# An anodic oxide compared with a diode, each behind a resistor

A diode in series with a resistor has a near relative in hafnium oxide growing on its metal in a dilute electrolyte. In both, the current rises exponentially with the voltage across one element, while the other is ohmic. The map comes from a model with rough material values, in which all current forms oxide. Its colours show which single change gives the largest current at a given thickness: halving the electrolyte resistance $r$, adding 2 V, or raising the conduction prefactor $J_0$ tenfold.

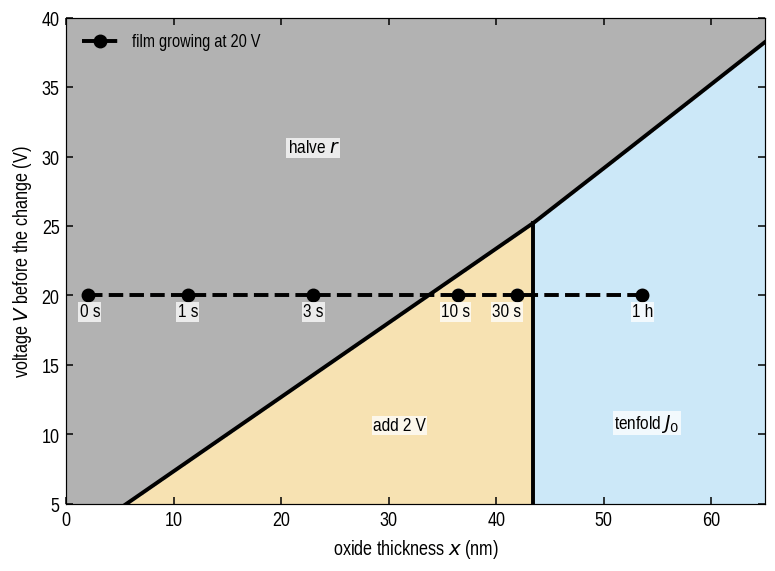

The grey region carries over from the diode: where the resistor takes many volts, halving it frees the most.

The vertical border does not. In an ideal diode at room temperature, a tenfold prefactor is worth 0.06 V, whatever the current, so 2 V always beats it. In the oxide the exponent contains the field, so the same factor is worth a voltage proportional to thickness. At the border that worth is exactly 2 V. Scale it by thickness to the dashed line's last point, and it reaches about 2.5 V.

A film held at 20 V therefore passes through all three regions, and the best remedy for a low current depends on when it is applied.